# Critical misfit and soliton density of a chain on a periodic substrate

I work with classical energies at zero temperature, a rigid substrate and harmonic springs between nearest neighbours. By ground state I mean the state of lowest energy per atom in the limit of a long chain. The sign $\simeq$ means that the ratio of the two sides tends to 1 in the stated limit. The complete elliptic integrals are written with the parameter $m$:

$$K(m)=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-m\sin^2\theta}},\qquad E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\theta}\,d\theta .$$

## Problem 1. Reduce the chain to two numbers

Atoms at positions $x_n$ are joined by springs of constant $k$ and natural length $a$. They lie in a sinusoidal potential of period $b$ and crest-to-trough height $W$:

$$H=\sum_n\left[\frac{k}{2}(x_{n+1}-x_n-a)^2+\frac{W}{2}\left(1-\cos\frac{2\pi x_n}{b}\right)\right].\tag{1}$$

Find the dimensionless parameters of the chain, and its equilibrium conditions for slowly varying displacements.

**Solution.** I write $x_n=b(n+u_n)$, so that $u_n$ is the displacement of atom $n$ from the bottom of well $n$ in units of $b$. With

$$\delta=\frac{a-b}{b},\qquad l_0=\left(\frac{1}{2}\frac{kb^2}{W}\right)^{1/2},$$

the energy becomes

$$H=W\sum_n\left[l_0^2\,(u_{n+1}-u_n-\delta)^2+\sin^2\pi u_n\right].$$

Replacing $u$ by $-u$ reverses the sign of the misfit $\delta$, so I take $\delta>0$. The commensurate state $u_n=0$ has the energy $Wl_0^2\delta^2$ per atom, and I measure energies from it.

I assume $l_0\gg1$ and $\delta\ll1$, treat $n$ as continuous and replace $u_{n+1}-u_n$ by $u'=du/dn$. The results below belong to this continuum model:

$$\Delta H=W\int\left[l_0^2u'^2+\sin^2\pi u-2l_0^2\delta\,u'\right]dn.\tag{2}$$

The last term is a total derivative and contributes $-2Wl_0^2\delta$ for each unit by which $u$ advances. Varying $u$ gives a bulk equation and a boundary condition:

$$2l_0^2u''=\pi\sin2\pi u,\qquad u'=\delta\ \text{ at a free end}.\tag{3}$$

The misfit is absent from the bulk equation. It acts through the total advance of $u$ and through the ends.

## Problem 2. One soliton and the critical misfit

A soliton is the profile of least energy that runs from $u=0$ at $n=-\infty$ to $u=1$ at $n=+\infty$. Find its shape and energy, and the misfit at which solitons enter the ground state.

**Solution.** I complete the square in the first two terms of (2):

$$l_0^2u'^2+\sin^2\pi u=\left(l_0|u'|-|\sin\pi u|\right)^2+2l_0|u'|\,|\sin\pi u|.\tag{4}$$

A profile that runs from 0 to 1 passes each intermediate value at least once. These two terms therefore cost at least

$$U_0=2Wl_0\int_0^1\sin\pi u\,du=\frac{4Wl_0}{\pi}.$$

The bound is reached when $l_0u'=\sin\pi u$. Separation of variables gives

$$u=\frac{2}{\pi}\arctan e^{\pi(n-n_0)/l_0},\qquad u'=\frac{1}{l_0\cosh[\pi(n-n_0)/l_0]},\tag{5}$$

with an arbitrary centre $n_0$. This profile satisfies the bulk equation in (3). Its largest slope is $1/l_0$, so I call $l_0$ its width, counted in atoms; the premise $l_0\gg1$ makes it slowly varying. Across the soliton the chain covers one more well than it has atoms.

Adding the misfit term gives the net energy

$$U_1=U_0-2Wl_0^2\delta=U_0\left(1-\frac{\delta}{\delta_c}\right),\qquad \boxed{\delta_c=\frac{2}{\pi l_0}}.\tag{6}$$

By (4), a profile that advances by $p$ whole units costs at least $pU_1$, and one that retreats by $p$ units costs at least $pU_0(1+\delta/\delta_c)$. A leftover fraction of a unit adds an amount that stays bounded as the chain grows. For $\delta<\delta_c$ no profile then has a lower energy per atom than the commensurate state. For $\delta>\delta_c$ each well separated soliton lowers the energy. Thus $\delta_c$ is the Frank–van der Merwe critical misfit.

## Problem 3. Entry through a free end

Find the barrier that a soliton must cross to enter through a free end, and the misfit at which this barrier vanishes.

**Solution.** I take a half-infinite chain $n\le0$ with $u(-\infty)=0$ and hold its last atom at $u(0)=u_0$, between 0 and 1. Identity (4), applied from 0 to $u_0$, shows that a piece of the profile (5) has the least energy, namely

$$V(u_0)=\frac{U_0}{2}\left(1-\cos\pi u_0-\pi s\,u_0\right),\qquad s=l_0\delta .$$

As $u_0$ goes from 0 to 1 the soliton slides into the chain, and $V(1)=U_1$. The slope is

$$\frac{dV}{du_0}=\frac{\pi U_0}{2}\left(\sin\pi u_0-s\right).$$

Since $l_0u'=\sin\pi u$ on the profile, the zeros of this slope are the states that meet the free-end condition in (3).

For $s<1$ there is a minimum at $\pi u_0=\arcsin s$ and a maximum at $\pi u_0=\pi-\arcsin s$. The minimum is a locally stable state with a relaxed end and a commensurate interior. Any continuous entry takes $u_0$ through the maximum, so the barrier is the difference between the two values of $V$:

$$U_b=U_0\left(\sqrt{1-s^2}-s\arccos s\right).\tag{7}$$

At $\delta_c$, where $s=2/\pi$, the barrier is still 0.211 $U_0$. Its derivative $dU_b/ds=-U_0\arccos s$ is negative, and it reaches zero at $s=1$. For $s>1$ the function $V$ falls all the way from $u_0=0$ to $u_0=1$. Entry is therefore spontaneous from

$$\boxed{\delta_s=\frac{1}{l_0}=\frac{\pi\delta_c}{2}}\tag{8}$$

upward. Between $\delta_c$ and $\delta_s$ the soliton-free chain is metastable.

## Problem 4. The ground state above the critical misfit

For $\delta>\delta_c$, find the ground state and the number $N$ of atoms per soliton.

**Solution.** I introduce a constant $C>0$ and the function $g(u)=\sqrt{C+\sin^2\pi u}$. The integrand of (2) can then be written as

$$l_0^2u'^2+\sin^2\pi u-2l_0^2\delta\,u'=(l_0u'-g)^2+2l_0u'\,(g-l_0\delta)-C.\tag{9}$$

I choose $C$ so that the mean of $g$ over one period equals $l_0\delta$:

$$I(C)\equiv\int_0^1g\,du=l_0\delta .$$

The function $I(C)$ rises monotonically and without bound from $I(0)=2/\pi$, so there is one such $C$ for each $\delta>\delta_c$.

With this choice the middle term of (9) is the derivative of a periodic function of $u$, and its integral stays bounded as the chain grows. The first term is non-negative. The energy per atom $f$ therefore obeys $f\ge-WC$, with equality when $l_0u'=g(u)$. This profile is the ground state. It is a lattice of solitons in which $u$ advances by one unit every

$$N=l_0\int_0^1\frac{du}{g}$$

atoms.

To evaluate the integrals I put $C=(1-m)/m$ and $\theta=\pi u-\pi/2$, which turns $g$ into $m^{-1/2}\sqrt{1-m\sin^2\theta}$. Then $I=2E/(\pi\sqrt m)$, and the misfit and the period are given in parametric form by

$$\frac{\delta}{\delta_c}=\frac{E(m)}{\sqrt m},\qquad N=\frac{2l_0}{\pi}\sqrt m\,K(m).\tag{10}$$

I define the soliton density per atom as $\rho=1/N$. The product of the two relations in (10) gives

$$\frac{\rho}{\delta}=\frac{\pi^2}{4K(m)E(m)}.\tag{11}$$

The mean distance between atoms is $b(1+\rho)$. For $m\to0$ the ratio $\delta/\delta_c$ grows without bound, both elliptic integrals tend to $\pi/2$, and $\rho/\delta\to1$: the chain takes its natural spacing $a$. For $m\to1$ the misfit tends to $\delta_c$ and $N$ diverges.

## Problem 5. The logarithmic onset

Find how the density vanishes as the reduced misfit $\varepsilon=(\delta-\delta_c)/\delta_c$ tends to zero from above.

**Solution.** I set $m_1=1-m$ and $\Lambda=\ln(4/\sqrt{m_1})$, and use the expansions for $m_1\to0$,

$$K=\Lambda+O(m_1\Lambda),\qquad E=1+\frac{m_1}{2}\left(\Lambda-\frac{1}{2}\right)+O(m_1^2\Lambda).$$

The factor $m^{-1/2}=1+m_1/2+O(m_1^2)$ turns the first relation in (10) into

$$\varepsilon=\frac{m_1}{2}\left(\Lambda+\frac{1}{2}\right)+O(m_1^2\Lambda).$$

For the scaled spacing $y=\pi N/l_0$ the second relation gives $y=2(1-m_1)^{1/2}K=2\Lambda+O(m_1\Lambda)$, and hence $m_1/4\simeq4e^{-y}$. Eliminating $m_1$, I obtain

$$\varepsilon\simeq4(1+y)\,e^{-y}.\tag{12}$$

Its logarithm reads $y=\ln(1/\varepsilon)+\ln[4(1+y)]$, up to terms that vanish with $\varepsilon$. The second term divided by $y$ tends to zero, so $y\simeq\ln(1/\varepsilon)$ and

$$\boxed{\rho\simeq\frac{\pi}{l_0\,\ln\dfrac{\delta_c}{\delta-\delta_c}}}.\tag{13}$$

The constant $\ln\delta_c$ does not affect the limit, so the density is asymptotically proportional to $1/\ln[1/(\delta-\delta_c)]$. It starts continuously from zero, and $\rho/\varepsilon^\nu$ diverges at threshold for every positive power $\nu$.

I compare the three levels of description by solving (10) and (12) numerically, taking the root of (12) with $y>0$.

| $\varepsilon$ | $y$ from (10) | $y$ from (12) | $\ln(1/\varepsilon)$ |
|---|---|---|---|
| 0.01 | 8.205 | 8.212 | 4.605 |
| 10⁻⁴ | 13.254 | 13.254 | 9.210 |
| 10⁻⁶ | 18.154 | 18.154 | 13.816 |

In the last row the true spacing of the continuum model is still 1.31 times the one given by the leading logarithm. I therefore use (10) for numerical values and (13) for the limiting law.

The reduced misfit $\varepsilon$ runs along the logarithmic axis of the figure, which shows the scaled density $l_0\rho=\pi/y$ from (10), (12) and (13); no other parameter enters. The curve from (12) follows the full result closely, while the leading logarithm lies above it over the whole range. The density falls so slowly towards threshold that $l_0\rho$ is still 0.17 at $\varepsilon=$ 10⁻⁶.

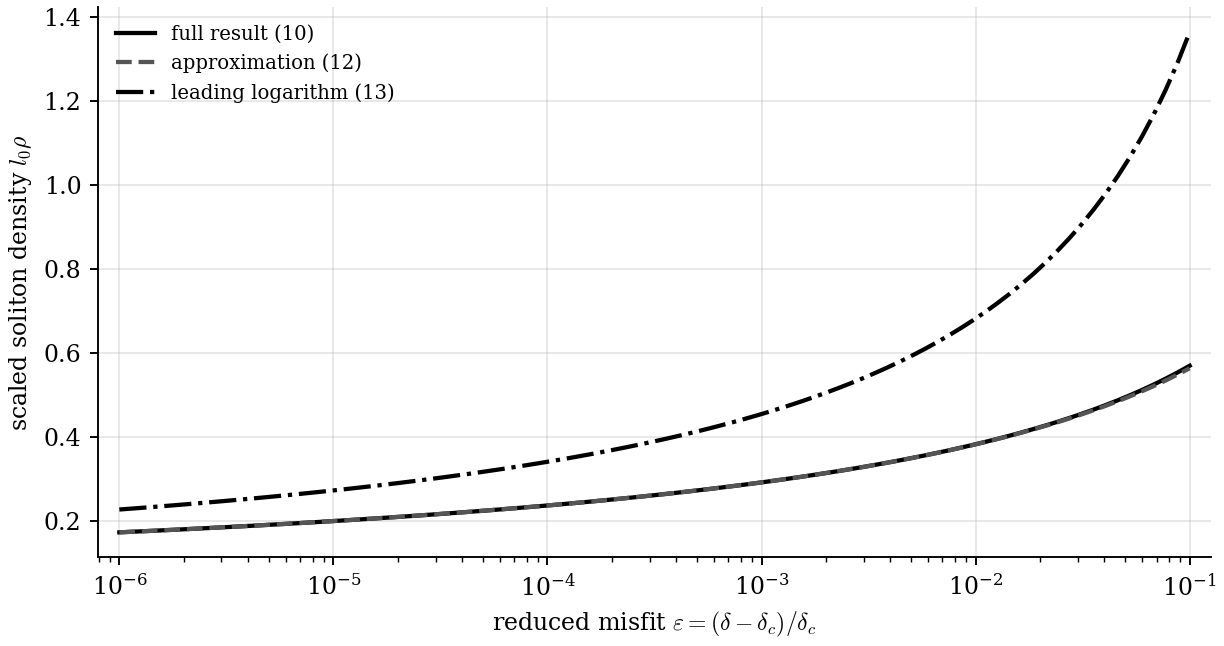

## Problem 6. The repulsion behind the logarithm

Find the interaction energy of widely spaced solitons, and recover (12) from it.

**Solution.** I now leave $C$ free, so that $l_0u'=g$ describes a lattice of any chosen period. Integrating (9) over one period gives the energy per soliton,

$$Nf=2Wl_0\,(I-l_0\delta)-WCN=U_0\left[\frac{E-m_1K/2}{\sqrt m}-\frac{\delta}{\delta_c}\right].$$

In the expansions of Problem 5 the terms in $m_1\Lambda$ cancel, and the first fraction becomes $1+m_1/4+O(m_1^2\Lambda)$. To first order in $m_1/4\simeq4e^{-y}$,

$$Nf=U_1+4U_0\,e^{-\pi N/l_0}.$$

Each soliton thus carries its own energy $U_1=-\varepsilon U_0$ and a positive energy that falls exponentially with the distance to its neighbour. The energy per atom is

$$f=\frac{\pi U_0}{l_0}\,\frac{4e^{-y}-\varepsilon}{y}.$$

Setting $df/dy=0$ gives $\varepsilon=4(1+y)e^{-y}$, which is (12). The logarithm in (13) comes from balancing a gain linear in $\varepsilon$ against an exponential repulsion.

## Problem 7. A monolayer channel on a crystalline substrate

Model a two-dimensional channel as independent rows of atoms, each obeying (1). Take the assumed parameters $k=$ 100 N/m, $b=$ 0.3 nm, $W=$ 50 meV and $\delta=$ 0.03. Find the ground state of this model, and decide whether a commensurate row relaxes spontaneously.

**Solution.** The soliton width is $l_0=$ 23.7 atoms. Equations (6) and (8) give $\delta_c=$ 0.0269 and $\delta_s=$ 0.0422, and the assumed misfit lies between them. With $U_0=$ 1.51 eV, the first soliton lowers the energy of a row by 0.176 eV.

Solving (10) gives $m=$ 0.931 and $N=$ 40.1. The solitons of the ground state are a distance $b(N+1)=$ 12.3 nm apart. The mean compression of the springs relative to their natural length is $(\delta-\rho)/(1+\delta)$. It is 2.91 % in the commensurate row and 0.49 % in the ground state.

By (7), a commensurate row must cross a barrier of 0.224 eV to admit a soliton at its end. At zero temperature it therefore stays commensurate, although its ground state is a soliton lattice.

## Problem 8. Map a chiral magnet onto the chain

For the chiral soliton lattice of CrNb$_3$S$_6$ in a transverse field I use a model magnet with one chiral axis $z$, and the results that follow are the model's. Its magnetisation has fixed length $M_s$, is confined to the planes perpendicular to $z$, and is uniform within each plane. A field $B>0$ lies in these planes, and $\varphi(z)$ is the angle between magnetisation and field. With an exchange stiffness $A>0$ and a Dzyaloshinskii–Moriya constant $D>0$, I take the energy per unit cross-section to be

$$\int\left[A\left(\frac{d\varphi}{dz}\right)^2-D\,\frac{d\varphi}{dz}+M_sB\,(1-\cos\varphi)\right]dz.\tag{14}$$

Find the two threshold fields, the period $L$ and the mean magnetisation $M$ along the field.

**Solution.** Without the field, (14) is minimised by a helix with $d\varphi/dz=2\pi/L_0$ and period $L_0=4\pi A/D$. I put $\varphi=2\pi u$ and $z=nd$, where $d$ is an arbitrary length. Since $1-\cos\varphi=2\sin^2\pi u$, expression (14) takes the form (2) with

$$W=2M_sBd,\qquad l_0=\frac{2\pi}{d}\sqrt{\frac{A}{2M_sB}},\qquad \delta=\frac{d}{L_0}.$$

Energies are now per unit area. The commensurate state is the magnet polarised along the field, and a soliton is one full turn of the magnetisation. The field sets the corrugation, while the misfit stays fixed. The length $d$ drops out of

$$s=\frac{D}{\sqrt{8AM_sB}},\qquad U_0=8\sqrt{2AM_sB},\qquad U_1=U_0-2\pi D.$$

The conditions $s=2/\pi$ and $s=1$ become

$$B_c=\frac{\pi^2}{4}\frac{D^2}{8AM_s},\qquad B_s=\frac{D^2}{8AM_s}=\frac{4}{\pi^2}B_c.\tag{15}$$

Because $\delta/\delta_c=\sqrt{B_c/B}$, the soliton lattice is the ground state for $B<B_c$. With $L=Nd$, equations (10) and (11) give

$$\sqrt{\frac{B}{B_c}}=\frac{\sqrt m}{E(m)},\qquad \frac{L}{L_0}=\frac{4K(m)E(m)}{\pi^2}.\tag{16}$$

For the magnetisation I average over one period with $dn=l_0\,du/g$. This gives $\langle g^2\rangle=l_0I/N=E/(mK)$. Since $\cos\varphi=1-2(g^2-C)$,

$$\frac{M}{M_s}=\frac{2}{m}\left[1-\frac{E(m)}{K(m)}\right]-1.\tag{17}$$

As $B$ approaches $B_c$ from below, $\varepsilon\simeq(B_c-B)/2B_c$, $E\to1$ and $K\simeq y/2$. The law (13) then becomes

$$\frac{L_0}{L}\simeq\frac{\pi^2}{2\ln[2B_c/(B_c-B)]},\qquad 1-\frac{M}{M_s}\simeq\frac{8}{\pi^2}\frac{L_0}{L}.\tag{18}$$

The soliton density $1/L$ and the deficit of magnetisation both vanish as an inverse logarithm.

## Problem 9. The chiral soliton lattice in numbers

Take the assumed parameters $A=$ 10⁻¹² J/m, $D=$ 2.5 × 10⁻⁴ J/m² and $M_s=$ 10⁵ A/m. Follow the ground state of the model magnet up to $B_c$. Then lower the field from above $B_c$ in a long sample with free end faces perpendicular to $z$, and find where solitons enter.

**Solution.** The zero-field period is $L_0=$ 50.3 nm. Equation (15) gives $B_c=$ 0.193 T and $B_s=$ 0.0781 T. For each field I solve the first relation in (16) for $m$, and then evaluate the period and (17).

| $B/B_c$ | $L$ (nm) | $L_0/L$ | $M/M_s$ |
|---|---|---|---|
| 0.5 | 53.1 | 0.947 | 0.165 |
| 0.9 | 67.2 | 0.748 | 0.386 |
| 0.99 | 91.9 | 0.547 | 0.556 |
| 0.9999 | 143 | 0.353 | 0.714 |

In the last row the field is within 0.01 % of $B_c$, and the lattice still holds 35 % of its zero-field density of turns. The remaining turns leave the ground state over the rest of the interval, with the limiting law (18).

On lowering the field, a soliton first costs no net energy at $B_c$. There its width is $l_0d=2L_0/\pi=$ 32 nm and $U_0=2\pi D$. By (7), its entry through an end face is opposed by a barrier of 3.31 × 10⁻⁴ J/m².

At zero temperature, and with the magnetisation uniform within each plane, the interior therefore stays polarised until the barrier vanishes at $B_s$, which is 0.405 $B_c$. At that field the ground state already has $L=$ 52.0 nm and $M/M_s=$ 0.130. The Frank–van der Merwe threshold $\delta_c$ thus fixes the field $B_c$ below which the chiral soliton lattice is the ground state, and $\delta_s$ fixes the lower field $B_s$ at which solitons enter the polarised magnet spontaneously.